\section*{Body-effect limit on the gain of a depletion-load inverter}

One output node joins two n-channel transistors that share a grounded substrate. The driver (subscript $E$) has its source at ground and its gate at $V_{in}$. The load (subscript $L$) is a depletion device with its drain at $V_{DD}$ and with both gate and source at the output $V_{out}$. A saturated device carries
\begin{equation}
I=\frac{k}{2}\,(V_{GS}-V_T)^2 ,\qquad V_{GS}>V_T,
\label{eq:law}
\end{equation}
where $k$ includes the width-to-length ratio. There is no channel-length modulation. The comments below concern the statement
\begin{equation}
\frac{dV_{out}}{dV_{in}}=-\frac{1}{\eta}\sqrt{\frac{k_E}{k_L}},\qquad
\eta=\frac{\gamma}{2\sqrt{2\phi_F+V_{out}}} .
\label{eq:claim}
\end{equation}

\paragraph{1. Where the output voltage enters.}
The load has $V_{GS}=0$ at every output voltage, because its gate is tied to its source. In saturation its current does not depend on its drain voltage either. What remains is the threshold: the source sits at $V_{out}$ above the substrate, so
\begin{equation}
V_{TL}(V_{out})=-D+\gamma\left(\sqrt{2\phi_F+V_{out}}-\sqrt{2\phi_F}\right),\qquad D>0 .
\label{eq:vt}
\end{equation}
Here $-D$ is the load threshold at zero source-to-substrate voltage. Differentiation gives $dV_{TL}/dV_{out}=\eta$, which is the meaning of $\eta$ in (\ref{eq:claim}). The driver threshold $V_{TE}$ is a constant, since the driver source and the substrate are both at ground.

\paragraph{2. Why the currents drop out.}
With no current drawn from the output, the two drain currents are equal. Both overdrives are positive, so the square root of the current balance can be taken without a choice of sign:
\begin{equation}
r\,(V_{in}-V_{TE})=-V_{TL}(V_{out}),\qquad r=\sqrt{k_E/k_L}.
\label{eq:balance}
\end{equation}
Differentiating with respect to $V_{in}$ gives $r=-\eta\,dV_{out}/dV_{in}$, which is (\ref{eq:claim}). The minus sign has a direct reading: a higher input demands more current, the load supplies more when its threshold becomes more negative, and that requires a lower output.

The same result follows from conductances. The driver transconductance is $g_{mE}=k_E(V_{in}-V_{TE})$. The load current falls with rising output at the rate $g_{bL}=\eta k_L|V_{TL}|$. Their ratio contains both overdrives, but (\ref{eq:balance}) fixes the ratio of the overdrives at $1/r$. Hence $g_{mE}/g_{bL}=r/\eta$.

\paragraph{3. Why the denominator is $\eta$ and not $1+\eta$.}
Suppose the load gate were held at a fixed voltage $V_G$, with the load still saturated. Its overdrive would be $V_G-V_{out}-V_{TL}(V_{out})$, whose derivative with respect to $V_{out}$ is $-(1+\eta)$. The slope would then be $-r/(1+\eta)$. Tying the gate to the source removes the 1, because the gate then follows the output. The substrate does not follow it, and this leaves $\eta$.

\paragraph{4. The smallest model, solved.}
One node and two transistors suffice. Write $s=\sqrt{2\phi_F+V_{out}}$ and $B=D+\gamma\sqrt{2\phi_F}$. Then $-V_{TL}=B-\gamma s$, and (\ref{eq:balance}) is linear in $s$:
\begin{equation}
s=\frac{B-r(V_{in}-V_{TE})}{\gamma},\qquad
V_{out}=\left[\frac{B-r(V_{in}-V_{TE})}{\gamma}\right]^2-2\phi_F .
\label{eq:parabola}
\end{equation}
The doubly saturated part of the transfer curve is therefore an arc of a parabola, on the branch $s>0$. Its slope is
\begin{equation}
\frac{dV_{out}}{dV_{in}}=-\frac{2r}{\gamma}\,s=-\frac{r}{\eta},
\label{eq:slope}
\end{equation}
in agreement with (\ref{eq:claim}) at every point of the arc. The second derivative is the constant $2r^2/\gamma^2$, so the gain magnitude falls linearly as the input rises.

\paragraph{5. What ``both saturated'' permits.}
The driver is saturated when $V_{out}\ge V_{in}-V_{TE}$. The load is saturated when $V_{DD}-V_{out}\ge -V_{TL}(V_{out})$. Inserting $s$ turns each equality into a quadratic equation, with positive roots
\begin{equation}
s_1=-\frac{\gamma}{2r}+\sqrt{\frac{\gamma^2}{4r^2}+2\phi_F+\frac{B}{r}},\qquad
s_2=\frac{\gamma}{2}+\sqrt{\frac{\gamma^2}{4}+V_{DD}+2\phi_F-B}.
\label{eq:edges}
\end{equation}
The formulas apply for $V_{DD}+2\phi_F>B$. The arc is $s_1\le s\le s_2$, provided that $s_1<s_2$ and $B-\gamma s_2>0$. The first edge belongs to the driver and the second to the load.

\paragraph{6. Numbers for a model inverter.}
Take $V_{DD}=5$ V and a lightly doped substrate with $\gamma=0.2$ V$^{1/2}$. The remaining parameters are assumed: $2\phi_F=0.6$ V, $V_{TE}=1$ V, $D=2$ V and $k_E/k_L=4$. The results belong to this model. Equations (\ref{eq:edges}), (\ref{eq:balance}) and (\ref{eq:claim}) give the two edges and a point chosen between them:

\begin{center}
\begin{tabular}{lcccc}
Point & $V_{out}$ (V) & $V_{in}$ (V) & $\eta$ & Slope \\
\hline
Driver edge & 0.953 & 1.953 & 0.0802 & $-24.9$ \\
Chosen point & 2.5 & 1.901 & 0.0568 & $-35.2$ \\
Load edge & 3.24 & 1.882 & 0.0511 & $-39.2$
\end{tabular}
\end{center}

At the edges the slope is that of the arc, taken from its inner side.

\paragraph{7. Comparison with the general statement.}
The slope can also be found without the derivative of the threshold. Let each device follow (\ref{eq:law}) in saturation. Below saturation, with overdrive $u=V_{GS}-V_T$ and $0\le V_{DS}<u$, let it follow
\begin{equation}
I=k\left(uV_{DS}-\frac{V_{DS}^2}{2}\right).
\label{eq:triode}
\end{equation}
Solve the current balance numerically at inputs 5 mV above and below the chosen point. The outputs are 2.3264 V and 2.6786 V, both on the arc. The difference quotient is $-35.214$, while (\ref{eq:claim}) gives $-35.214$. The finite step introduces no truncation error, because for any quadratic function $f$
\begin{equation}
\frac{f(x+h)-f(x-h)}{2h}=f'(x).
\label{eq:central}
\end{equation}

The parabola depends on the square-root threshold law (\ref{eq:vt}). The slope rule needs less: for any differentiable threshold with $V_{TL}'(V_{out})>0$, equation (\ref{eq:balance}) gives $-r/V_{TL}'(V_{out})$. The square root of $k_E/k_L$ comes from the exponent 2 in (\ref{eq:law}). If both saturated currents were proportional to $k(V_{GS}-V_T)^{\alpha}$ with a common factor and a common $\alpha>0$, taking the root of order $\alpha$ in the current balance would give
\begin{equation}
\frac{dV_{out}}{dV_{in}}=-\frac{1}{\eta}\left(\frac{k_E}{k_L}\right)^{1/\alpha}.
\label{eq:alpha}
\end{equation}

\paragraph{8. Evaluate $\eta$ at the output, not at zero.}
Using the zero-bias value $\gamma/(2\sqrt{2\phi_F})$ understates the gain by the factor $\sqrt{1+V_{out}/(2\phi_F)}$. At the chosen point this would replace $-35.2$ by $-15.5$. The threshold becomes less sensitive as the source rises, so the gain magnitude is larger at the upper end of the arc.

\paragraph{9. The limit of vanishing body effect.}
For $\gamma=0$ the load threshold is $-D$ at every output. Equation (\ref{eq:balance}) then fixes the input at $V_{TE}+D/r$ and says nothing about the output. Two ideal current sources meet at the node, and every output that keeps both devices saturated satisfies the balance. The arc has become a vertical segment, consistent with the divergence of $r/\eta$. A nonzero $\gamma$ tilts this segment and makes the output a function of the input.

Compared with the curve for $\gamma=0.4$ V$^{1/2}$, the transfer curves for 0.2 and 0.1 V$^{1/2}$ fall more steeply and lie closer to the vertical line at $V_{TE}+D/r$, the input fixed by $\gamma=0$. The figure shows the numerical solution of the full current balance, including operation below saturation, with $V_{DD}=5$ V, $2\phi_F=0.6$ V, $V_{TE}=1$ V, $D=2$ V and $k_E/k_L=4$ held fixed.

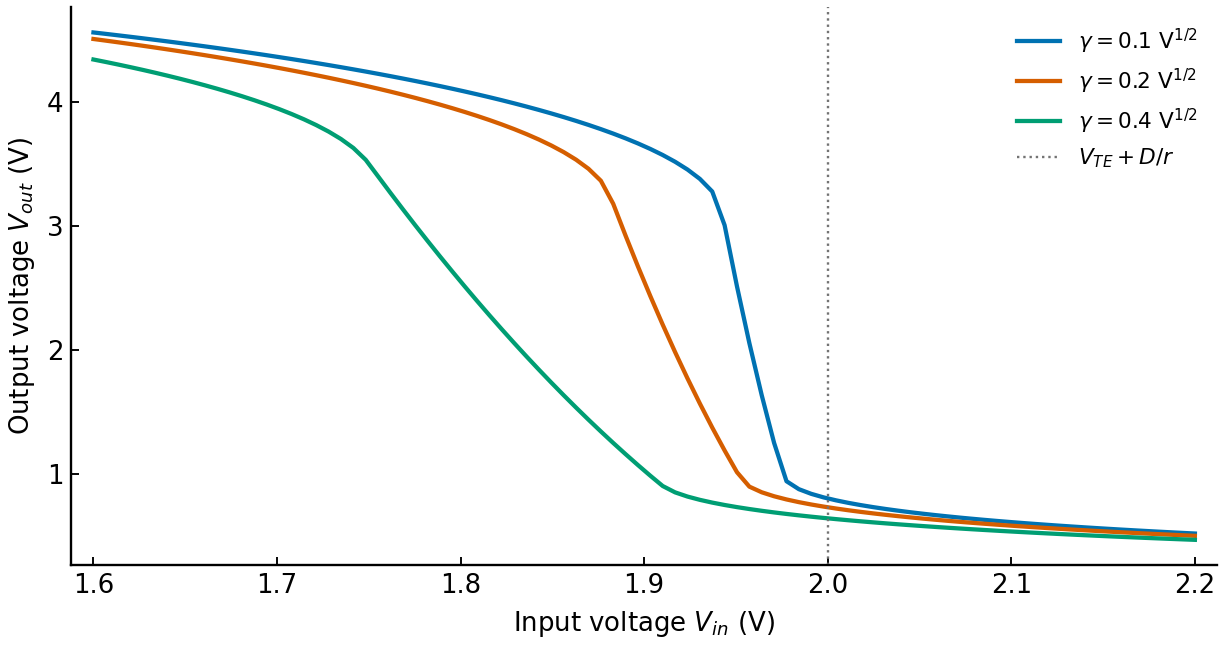

At fixed $V_{out}$, $2\phi_F$ and $r$, the gain magnitude is proportional to $1/\gamma$. For a uniformly doped substrate of acceptor density $N_A$ and permittivity $\epsilon_s$, with gate capacitance $C_{ox}$ per area, $\gamma=\sqrt{2q\epsilon_sN_A}/C_{ox}$. With $C_{ox}$ also fixed, a fourfold smaller $N_A$ therefore doubles the gain.

\paragraph{10. In what sense this is a limit.}
Connect a resistor $R$ from the output to an ideal voltage source set to the output voltage of the chosen point. The resistor carries no current there, so the operating point and both device conductances are unchanged. For a small change of input, the node balance is $g_{mE}\,dV_{in}+(g_{bL}+1/R)\,dV_{out}=0$, hence
\begin{equation}
\frac{dV_{out}}{dV_{in}}=-\frac{g_{mE}}{g_{bL}+1/R}.
\label{eq:resistor}
\end{equation}
Every finite positive $R$ lowers the gain magnitude below $r/\eta$, and $R\to\infty$ restores it. The gain is halved at $R=1/g_{bL}$. With an assumed $k_L=0.02$ mA/V$^2$, this resistance is 488 k$\Omega$ at the chosen point. The value of $k_L$ sets this resistance, but the unloaded gain depends on the ratio $k_E/k_L$ alone once $\eta$ is fixed.

\paragraph{11. What the slope means for noise margins.}
The input interval covered by the arc has width
\begin{equation}
W=\frac{\gamma}{r}\,(s_2-s_1),
\label{eq:width}
\end{equation}
which is 71.3 mV here, for an output change of 2.28 V. The average slope over the arc is $-(r/\gamma)(s_1+s_2)=-32.0$. It equals the arithmetic mean of the two end slopes, because the slope is linear in the input.

The smallest gain magnitude on the arc, at the driver edge, exceeds 1. No point of slope $-1$ therefore lies on the arc. Let $V_{IL}$ and $V_{IH}$ be the inputs of slope $-1$ below and above it. Then $V_{IH}-V_{IL}>W$.

With the driver off, the load still conducts at $V_{GS}=0$ for every output up to $V_{DD}$, since its threshold stays negative in this model. The high level is therefore $V_{OH}=V_{DD}$. Let $V_{OL}$ be the output at $V_{in}=V_{DD}$. The noise margins $NM_L=V_{IL}-V_{OL}$ and $NM_H=V_{OH}-V_{IH}$ then obey
\begin{equation}
NM_L+NM_H<V_{DD}-V_{OL}-W .
\label{eq:nm}
\end{equation}
The current balance gives $V_{OL}=0.125$ V, so the sum of the margins lies below 4.80 V. The term $W$ is the part of this bound set by the tilt of the arc, and it vanishes with $\gamma$.